# Appendix: Variance-to-mean ratio of the threshold shift, a worked problem

## Problem

An ensemble of nominally identical long-channel n-type transistors with an SiO$_2$ gate dielectric is stressed, and electrons become trapped in the oxide. The ageing of a device is measured by $\Delta V$, its threshold voltage after the stress minus its own threshold voltage before. The mean $\mathrm{E}$ and the variance $\mathrm{Var}$ are taken over the ensemble, and $q>0$ is the elementary charge. The transistor is a model system: the entries marked as assumed are model parameters, and the numerical results belong to the model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Channel width | $W$ | 250 nm | given |
| Channel length | $L$ | 1000 nm | given |
| Oxide thickness | $t$ | 5 nm | given |
| Relative permittivity of the oxide | $\varepsilon_r$ | 3.9 | assumed |
| Mean density of trapped electrons after stress | $n$ | 2 × 10¹⁷ cm$^{-3}$ | assumed |
| Standard deviation of the percolation factor | $\sigma_g$ | 0.2 | assumed |
| Largest permitted relative spread of $\Delta V$ | $r$ | 5 % | given |

The premises are as follows.

1. The number $N$ of trapped electrons in a device has a Poisson distribution with mean $\lambda=ntWL$.
2. Electron $i$ raises the threshold by a step $s_i$, and the steps add: $\Delta V=\sum_{i=1}^{N}s_i$. They are independent of each other and of $N$, and they share one distribution with a positive mean and a finite second moment.
3. The depth $x$ of an electron, measured from the silicon interface ($x=0$) towards the gate ($x=t$), is uniformly distributed.
4. In the charge-sheet picture each electron is spread over the area $WL$ in the plane at its depth. The field is one-dimensional, the gate is an ideal conductor, and threshold is reached at a fixed surface potential of the silicon.
5. Weak random-dopant percolation, where it is included, multiplies each charge-sheet step by a positive factor $g$ that represents the lateral position of the electron in a non-uniform channel. This factor has mean 1 and standard deviation $\sigma_g$, and it is drawn for each electron independently of the depth.

**(a)** Derive the ratio $D=\mathrm{Var}[\Delta V]/\mathrm{E}[\Delta V]$ for an arbitrary step distribution.

**(b)** Find the maximum step, the mean shift, $D$ and the standard deviation of the shift in the pure charge-sheet picture.

**(c)** Include the percolation factor.

**(d)** Compare with exponentially distributed steps of the same mean. What mean number of electrons would be inferred if the ensemble of part (c) were analysed with the exponential law?

**(e)** For the model of part (c), find the smallest width at which the standard deviation is at most the fraction $r$ of the mean, with $n$, $t$, $L$ and $\sigma_g$ held fixed.

## Solution

### (a) Arbitrary step distribution

Write $\mu=\mathrm{E}[\Delta V]$ and $\sigma^2=\mathrm{Var}[\Delta V]$. Among the devices that hold $N$ electrons, the shift is a sum of $N$ independent steps, so by premise 2

$$\mathrm{E}[\Delta V\mid N]=N\,\mathrm{E}[s],\qquad \mathrm{Var}[\Delta V\mid N]=N\,\mathrm{Var}[s].$$

Averaging the first relation over $N$ gives the mean. The law of total variance gives the variance as the mean of the conditional variance plus the variance of the conditional mean:

$$\mu=\mathrm{E}[N]\,\mathrm{E}[s],\qquad \sigma^2=\mathrm{E}[N]\,\mathrm{Var}[s]+\mathrm{Var}[N]\,\mathrm{E}[s]^2. \tag{A1}$$

For a Poisson number, $\mathrm{E}[N]=\mathrm{Var}[N]=\lambda$. Since $\mathrm{Var}[s]+\mathrm{E}[s]^2=\mathrm{E}[s^2]$, Eq. (A1) becomes

$$\mu=\lambda\,\mathrm{E}[s],\qquad \sigma^2=\lambda\,\mathrm{E}[s^2]. \tag{A2}$$

The mean number cancels in the ratio:

$$\boxed{D=\frac{\sigma^2}{\mu}=\frac{\mathrm{E}[s^2]}{\mathrm{E}[s]}} \tag{A3}$$

This result rests on premises 1 and 2, and $D$ has the unit of a voltage. If continued stress raises $\lambda$ and leaves the step distribution unchanged, the variance plotted against the mean follows a straight line through the origin with slope $D$.

### (b) Charge sheets at uniform depth

Let $\varepsilon=\varepsilon_r\varepsilon_0$, with $\varepsilon_0$ the vacuum permittivity, and let $C_{ox}=\varepsilon/t$ be the oxide capacitance per area. At threshold the surface potential is fixed. This fixes the charge in the silicon and hence the oxide field between the silicon and the sheet.

The sheet carries the charge $-q/(WL)$ per area. By Gauss's law, the field pointing from the gate towards the silicon is then larger by $q/(\varepsilon WL)$ in the layer between sheet and gate, whose thickness is $t-x$. The gate voltage needed for threshold therefore rises by

$$s(x)=\frac{q\,(t-x)}{\varepsilon WL}=\eta\left(1-\frac{x}{t}\right),\qquad \eta=\frac{q}{C_{ox}WL}. \tag{A4}$$

The maximum step $\eta$ belongs to an electron at the silicon interface, and the step vanishes at the gate. With the uniform depth density $1/t$, the moments are

$$\mathrm{E}[s^k]=\frac{\eta^k}{t}\int_0^t\left(1-\frac{x}{t}\right)^k dx=\frac{\eta^k}{k+1}.$$

Thus $\mathrm{E}[s]=\eta/2$ and $\mathrm{E}[s^2]=\eta^2/3$, and Eqs. (A2) and (A3) give

$$\mu=\frac{\lambda\eta}{2}=\frac{qnt^2}{2\varepsilon},\qquad \boxed{D=\frac{2}{3}\,\eta=\frac{2}{3}\,\frac{q}{C_{ox}WL}} \tag{A5}$$

The mean shift is independent of the gate area, whereas $D$ is inversely proportional to it. Because $\mathrm{Var}[s]=\eta^2/12$, the spread in depth supplies one quarter of the variance in Eq. (A1), and the fluctuation of the number supplies three quarters.

Inserting the data gives:

- $C_{ox}$ = (3.45 × 10⁻¹¹ F/m)/(5.00 × 10⁻⁹ m) = 0.00691 F/m²
- $WL$ = 2.50 × 10⁻¹³ m², so that $C_{ox}WL$ = 1.73 × 10⁻¹⁵ F
- $\eta$ = (1.60 × 10⁻¹⁹ C)/(1.73 × 10⁻¹⁵ F) = 0.0928 mV
- $\lambda$ = (2.00 × 10²³ m$^{-3}$)(1.25 × 10⁻²¹ m³) = 250
- $\mu$ = 250 × 0.0464 mV = 11.6 mV
- $D$ = (2/3) × 0.0928 mV = 0.0619 mV
- $\sigma^2=D\mu$ = 0.718 mV², so that $\sigma$ = 0.847 mV

### (c) Weak percolation

The step is now $s=\eta\,(1-x/t)\,g$. Since $g$ and $x$ are independent, the moments factorise. With $\mathrm{E}[g]=1$ and $\mathrm{E}[g^2]=1+\sigma_g^2$,

$$\mathrm{E}[s]=\frac{\eta}{2},\qquad \mathrm{E}[s^2]=\frac{\eta^2}{3}\left(1+\sigma_g^2\right),\qquad D=\frac{2}{3}\,\eta\left(1+\sigma_g^2\right). \tag{A6}$$

The mean shift is unchanged, and the correction to $D$ is of second order in $\sigma_g$. Here it raises $D$ by 4.0 % to 0.0643 mV, which gives $\sigma$ = 0.864 mV.

### (d) Exponential steps

For the probability density $p(s)=h^{-1}e^{-s/h}$ on $s\ge 0$, with mean step $h$,

$$\mathrm{E}[s^k]=\int_0^\infty \frac{s^k}{h}\,e^{-s/h}\,ds=k!\,h^k,\qquad \boxed{D=\frac{2h^2}{h}=2h} \tag{A7}$$

The ratio is twice the mean step for exponential steps, against 4/3 of the mean step for charge sheets at uniform depth. Equal mean steps require $h=\eta/2$. The exponential law then gives $D=\eta$, which is 3/2 of the value in Eq. (A5). The three models in the table share the same $\lambda$ and the same mean shift of 11.6 mV.

| Step model | $D$ | $D$ (mV) | $\sigma$ (mV) | $\sigma/\mu$ (%) |
|---|---|---|---|---|
| Charge sheet, uniform depth | $2\eta/3$ | 0.0619 | 0.847 | 7.30 |
| The same with weak percolation | $2\eta(1+\sigma_g^2)/3$ | 0.0643 | 0.864 | 7.45 |
| Exponential, $h=\eta/2$ | $\eta$ | 0.0928 | 1.04 | 8.94 |

An analysis of the ensemble of part (c) by Eq. (A7) would take $D/2$ as the mean step and divide the mean shift by it to obtain the number of electrons. By Eq. (A6), these apparent values are

$$h_{\mathrm{app}}=\frac{D}{2}=\frac{\eta}{3}\left(1+\sigma_g^2\right),\qquad \lambda_{\mathrm{app}}=\frac{\mu}{h_{\mathrm{app}}}=\frac{3\lambda}{2\left(1+\sigma_g^2\right)}. \tag{A8}$$

The apparent step is 0.0322 mV, against the model's mean step of 0.0464 mV. The apparent number is 361, against 250, an overestimate of 44 %. Two ensembles with different numbers of electrons can therefore have the same mean and variance, so these two moments do not determine $\lambda$ unless the shape of the step distribution is specified.

### (e) Width for a prescribed spread

Equations (A2) and (A6) give the squared relative spread

$$\frac{\sigma^2}{\mu^2}=\frac{\mathrm{E}[s^2]}{\lambda\,\mathrm{E}[s]^2}=\frac{4\left(1+\sigma_g^2\right)}{3\,ntWL}, \tag{A9}$$

from which $\eta$, and with it the permittivity, has cancelled. The given device has $\sigma/\mu$ = 7.45 %, which exceeds the permitted 5 %. The condition $\sigma/\mu\le r$ requires

$$W\ge W_{\min}=\frac{4\left(1+\sigma_g^2\right)}{3\,r^2\,ntL}. \tag{A10}$$

With $ntL$ = 1 nm$^{-1}$, the smallest width is $W_{\min}$ = 555 nm. A device of this width holds on average 555 trapped electrons. Its mean shift remains 11.6 mV, while its variance-to-mean ratio falls to 0.0290 mV and its standard deviation to 0.580 mV.

The relative spread falls as $W^{-1/2}$ for all three step models, as the plot of $\sigma/\mu$ against the width shows for fixed $ntL$ = 1 nm$^{-1}$ and $\sigma_g$ = 0.2. The two charge-sheet curves lie close together: weak percolation moves the crossing with the limit $r$ = 5 % only from 533 nm to $W_{\min}$ = 555 nm. Exponential steps of the same mean would require a width of 800 nm.

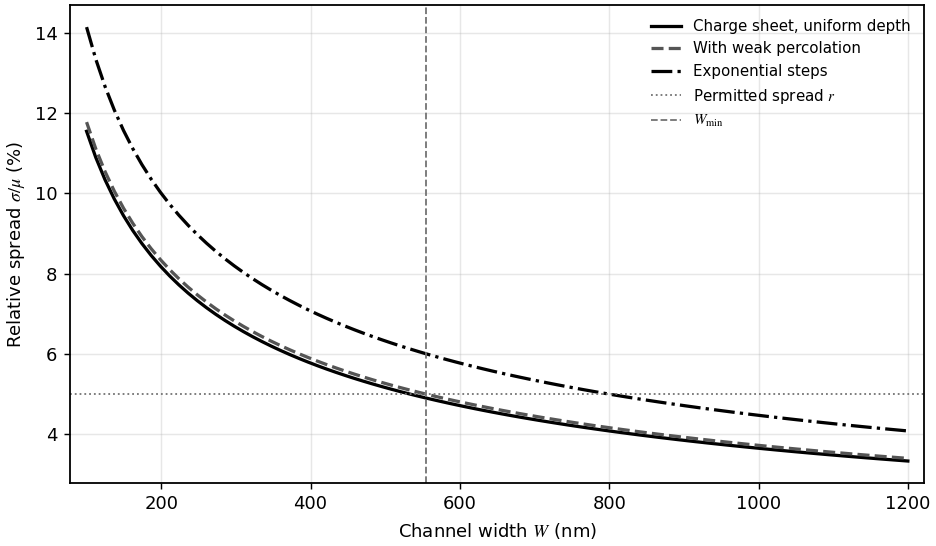

